# Bohr electronic straggling

## Result and conventions

An ion of charge $Z_1e$, mass $M$ and speed $v$ crosses a foil of thickness $x$ with $N$ atoms per volume and $Z_2$ electrons per atom. The electrons are free and at rest before they are struck. The ion is bare, fast and non-relativistic, and much heavier than an electron. The variance of its energy loss $\Delta$ is then

$$\Omega_B^2 = 4\pi Z_1^2\kappa^2 Z_2 N x,\qquad \kappa=\frac{e^2}{4\pi\varepsilon_0}.$$

The speed does not appear. This page uses SI units. In Gaussian units $\kappa=e^2$, and the result reads $4\pi Z_1^2e^4Z_2Nx$.

Further symbols:

- $m$ is the electron mass and $\mu=mM/(m+M)$ the reduced mass.
- $n=Z_2N$ is the number of electrons per volume.
- $T$ is the energy given to one electron, which equals the energy the ion loses in that collision.
- $T_m=2\mu^2v^2/m$ will turn out to be the largest possible $T$.

Both routes first leave out collisions with $T$ below a cutoff $T_c>0$, which keeps the mean loss finite. The cutoff goes to zero in the variance at the end. Both routes also keep $v$ fixed across the foil.

## Route A: classical orbits and counting

### Energy transfer at impact parameter $b$

Let $\mathbf r$ point from the ion to the electron. The relative motion is that of a particle of mass $\mu$ and initial speed $v$ in an attractive force $Z_1\kappa/r^2$. Energy conservation gives it the same speed long after the collision, so its momentum $\mu v$ is turned by an angle $\theta$ without a change of length. The momentum change has magnitude

$$\Delta p = 2\mu v\sin\frac{\theta}{2}$$

and lies along the symmetry axis of the orbit.

The same quantity follows from the force. Let $\varphi$ be the polar angle measured from the point of closest approach. Conservation of angular momentum, $\mu r^2\dot\varphi=\mu vb$, gives $dt/r^2=d\varphi/(vb)$. An attractive orbit sweeps a total angle $\pi+\theta$, hence

$$\Delta p=\int\frac{Z_1\kappa}{r^2}\cos\varphi\,dt
=\frac{Z_1\kappa}{vb}\int_{-(\pi+\theta)/2}^{(\pi+\theta)/2}\cos\varphi\,d\varphi
=\frac{2Z_1\kappa}{vb}\cos\frac{\theta}{2}.$$

Equating the two expressions gives

$$\tan\frac{\theta}{2}=\frac{b_0}{b},\qquad b_0=\frac{Z_1\kappa}{\mu v^2}.$$

The force on the relative coordinate is the force on the electron. The electron starts at rest, so its final momentum is $\Delta p$ and

$$T(b)=\frac{(\Delta p)^2}{2m}=T_m\sin^2\frac{\theta}{2}=\frac{T_m}{1+b^2/b_0^2}.$$

The largest transfer, $T_m$, belongs to $b=0$. The cutoff $T_c$ corresponds to an impact parameter $b_c$ with $T(b_c)=T_c$.

### Counting the collisions

Divide the space around the straight ion path into thin cylindrical shells. The shell between $b$ and $b+db$ has volume $2\pi b\,db\,x$. If the electrons are placed independently and uniformly at random, the number $K_b$ in this shell is a Poisson variable of mean $2\pi b\,db\,nx$. Its variance equals its mean, and the numbers in different shells are independent.

The total loss is $\Delta=\sum_b K_bT(b)$. Variances of independent terms add, and a factor $T(b)$ enters squared:

$$\Omega^2=nx\int_0^{b_c}T(b)^2\,2\pi b\,db.$$

With $u=b^2/b_0^2$,

$$\Omega^2=nx\,\pi b_0^2T_m^2\int_0^{b_c^2/b_0^2}\frac{du}{(1+u)^2}
=nx\,\pi b_0^2T_m^2\left(1-\frac{T_c}{T_m}\right).$$

The prefactor contains $b_0^2\propto v^{-4}$ and $T_m^2\propto v^4$, so the speed cancels:

$$\pi b_0^2T_m^2=\pi\,\frac{Z_1^2\kappa^2}{\mu^2v^4}\,\frac{4\mu^4v^4}{m^2}
=4\pi Z_1^2\kappa^2\left(\frac{\mu}{m}\right)^2.$$

For $T_c\to0$ this leaves

$$\Omega^2=4\pi Z_1^2\kappa^2Z_2Nx\left(\frac{M}{M+m}\right)^2,$$

which becomes $\Omega_B^2$ for $m/M\to0$.

The mean loss behaves differently. The same shells give

$$\langle\Delta\rangle=nx\int_0^{b_c}T(b)\,2\pi b\,db=nx\,\pi b_0^2T_m\ln\frac{T_m}{T_c},$$

which grows without bound as $T_c\to0$. The variance has a finite limit because the weight $T^2$ suppresses the distant collisions.

The scaled variance $\Omega^2/(nx\,\pi b_0^2T_m^2)$ and the scaled mean loss $\langle\Delta\rangle/(nx\,\pi b_0^2T_m)$ are plotted against $T_c/T_m$, the only parameter left in this form. As the cutoff is lowered, the variance levels off at 1, while the mean loss keeps rising by the same amount per decade.

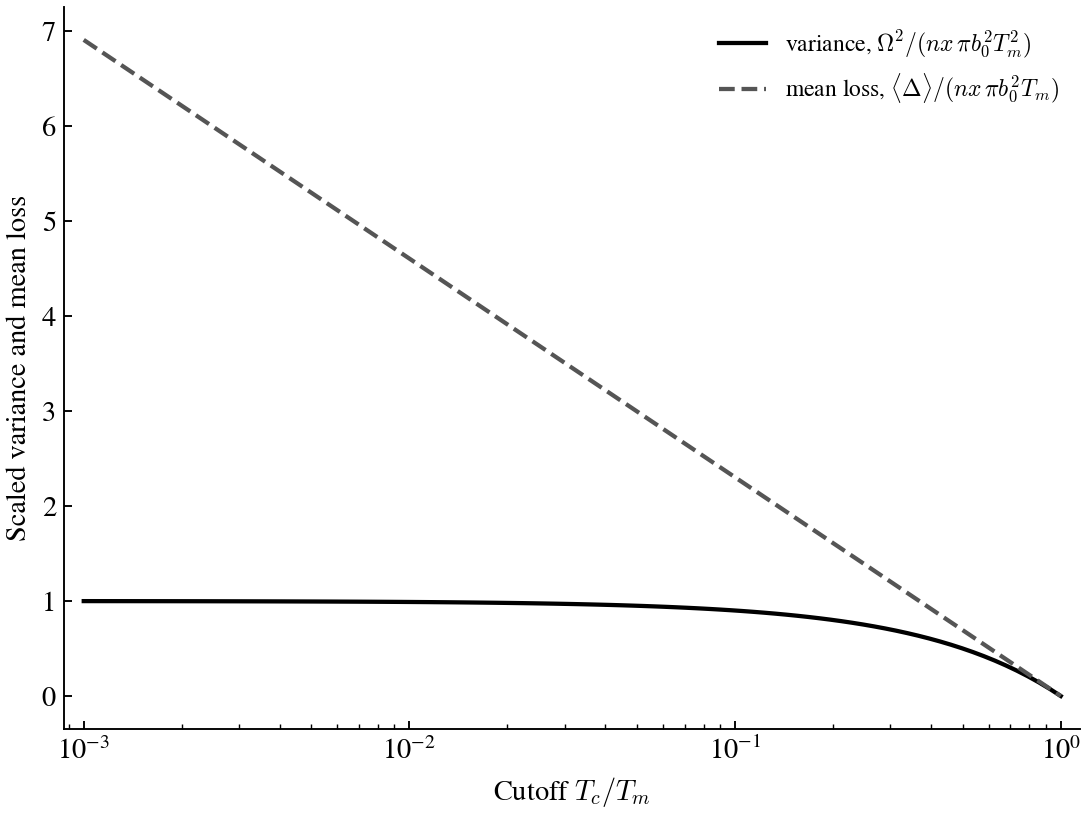

## Route B: quantum transition rates and a transport equation

### Cross-section from the golden rule

Put the ion and one electron in a box of volume $\mathcal V$, both in plane waves. The ion has momentum $M\mathbf v$ and the electron momentum zero. The interaction transfers $\hbar\mathbf q$ to the electron, which then has energy $T=\hbar^2q^2/2m$.

The matrix element needs the Fourier transform of $1/r$. With a screening factor $e^{-ar}$ it is

$$\int\frac{e^{-ar}}{r}e^{-i\mathbf q\cdot\mathbf r}\,d^3r
=\frac{4\pi}{q}\int_0^\infty e^{-ar}\sin(qr)\,dr=\frac{4\pi}{q^2+a^2},$$

and $a\to0$ gives $4\pi/q^2$. The matrix element therefore has magnitude $4\pi Z_1\kappa/(q^2\mathcal V)$.

The initial minus the final kinetic energy is

$$\hbar\mathbf v\cdot\mathbf q-\frac{\hbar^2q^2}{2M}-\frac{\hbar^2q^2}{2m}
=\hbar vq\cos\vartheta-\frac{\hbar^2q^2}{2\mu},$$

where $\vartheta$ is the angle between $\mathbf v$ and $\mathbf q$. It must vanish, so $\cos\vartheta=\hbar q/(2\mu v)$. This has a solution for $q\le q_m=2\mu v/\hbar$. The angular integral of the energy delta function is then $2\pi/(\hbar vq)$.

The golden rule gives the transition rate. Dividing it by the incident flux $v/\mathcal V$ gives the cross-section:

$$\frac{d\sigma}{dq}=\frac{\mathcal V}{v}\,\frac{\mathcal V}{(2\pi)^3}\,\frac{2\pi}{\hbar}
\left(\frac{4\pi Z_1\kappa}{q^2\mathcal V}\right)^2q^2\,\frac{2\pi}{\hbar vq}
=\frac{8\pi Z_1^2\kappa^2}{\hbar^2v^2q^3}.$$

The box volume has dropped out.

### Second moment of the energy transfer

Let $q_c$ be the wave number with $\hbar^2q_c^2/2m=T_c$. The second moment is

$$S_2=\int T^2d\sigma=\int_{q_c}^{q_m}\left(\frac{\hbar^2q^2}{2m}\right)^2\frac{8\pi Z_1^2\kappa^2}{\hbar^2v^2q^3}\,dq
=\frac{\pi Z_1^2\kappa^2\hbar^2}{m^2v^2}\left(q_m^2-q_c^2\right).$$

Inserting $q_m=2\mu v/\hbar$ gives

$$S_2=4\pi Z_1^2\kappa^2\left(\frac{\mu}{m}\right)^2\left(1-\frac{q_c^2}{q_m^2}\right).$$

For $q_c\to0$ both $\hbar$ and $v$ are gone.

### From one collision to the foil

Let $f(\Delta,x)$ be the probability density of the loss $\Delta$ at depth $x$. In a layer $dx$ a collision moves an ion from $\Delta-T$ to $\Delta$, or from $\Delta$ to $\Delta+T$. The balance is

$$\frac{\partial f}{\partial x}=n\int d\sigma\,\bigl[f(\Delta-T,x)-f(\Delta,x)\bigr].$$

Multiply by $\Delta$ or $\Delta^2$, integrate over $\Delta$, and shift the variable in the first term. With $S_1=\int T\,d\sigma$,

$$\frac{d\langle\Delta\rangle}{dx}=nS_1,\qquad
\frac{d\langle\Delta^2\rangle}{dx}=n\left(2\langle\Delta\rangle S_1+S_2\right).$$

The variance $\Omega^2=\langle\Delta^2\rangle-\langle\Delta\rangle^2$ therefore obeys

$$\frac{d\Omega^2}{dx}=n\left(2\langle\Delta\rangle S_1+S_2\right)-2\langle\Delta\rangle nS_1=nS_2.$$

All ions enter with $\Delta=0$, so $\Omega^2=nxS_2$. With $q_c\to0$ and $m/M\to0$ this is again $\Omega_B^2=4\pi Z_1^2\kappa^2Z_2Nx$.

## Numbers for Li³⁺ through an aluminium foil

Take Li³⁺ of 10 MeV and mass 7.014 amu, with $Z_1=3$ and $Z_2=$ 13. The foil is specified by its areal atom density, $Nx=$ 6 × 10¹⁸ cm⁻². For the mean loss, the cutoff is an assumed model parameter, $T_c=$ 10 eV. The values below belong to the model of free electrons at rest.

| Quantity | Value |
|---|---|
| Ion speed $v/c$ | 0.0553 |
| Largest transfer $T_m$ | 3.13 keV |
| Straggling $\Omega_B$ (standard deviation) | 13.5 keV |
| Mean loss with the assumed $T_c$ | 336 keV |
| Mean loss as a share of the entry energy | 3.36 % |
| Relative reduction of $\Omega^2$ by finite $M$ | 1.56 × 10⁻⁴ |
| Relative reduction of $\Omega^2$ by the assumed $T_c$ | 0.00320 |

At half the entry energy $T_m$ is halved and $\pi b_0^2$ is four times as large. The product $\pi b_0^2T_m^2$, and with it $\Omega_B$, stays the same.

## What each route assumes

**Route A** assumes:

- The collision follows a classical orbit. A wave packet narrower than $b_0$ has a momentum spread of order $\hbar/b_0$ or more. This is small against $\mu v$ if $\eta=Z_1\kappa/(\hbar v)\gg1$.
- The electron positions are independent and uniformly random, so that the counts are Poisson variables.

**Route B** assumes:

- The interaction acts to first order, which means the lowest order in $\eta$.
- The final electron states are empty plane waves.
- Successive collisions have no memory of each other, so that the transport equation holds.

In this setting $\eta=$ 0.396, so the classical condition $\eta\gg1$ is not met. The result does not depend on it: the full non-relativistic quantum cross-section for two distinguishable point charges has the Rutherford form at every $\eta$. Both routes give this form,

$$\frac{d\sigma}{dT}=\frac{2\pi Z_1^2\kappa^2}{mv^2T^2},\qquad T\le T_m,$$

and hence the same $S_2$.

**Both routes** assume:

- The ion stays bare and its path stays straight.
- All $Z_2$ electrons of each atom are free and at rest, and each is struck as if it were alone.
- Energy loss to the nuclei is left out.
- The speed is non-relativistic and fixed across the foil.

The fixed speed is needed even though $S_2$ does not depend on $v$ for $T_c\to0$. If $S_1$ varies with the loss already suffered, the moment equations of route B give

$$\frac{d\Omega^2}{dx}=n\langle S_2\rangle+2n\,\mathrm{Cov}(\Delta,S_1).$$

At fixed $T_c$, $S_1\propto v^{-2}\ln(T_m/T_c)$ rises as the ion slows, provided that $\ln(T_m/T_c)>1$ at all speeds present. The covariance is then not negative, so its term does not lower the variance. With $v$ fixed, $S_1$ is constant, the covariance vanishes and the Bohr result remains.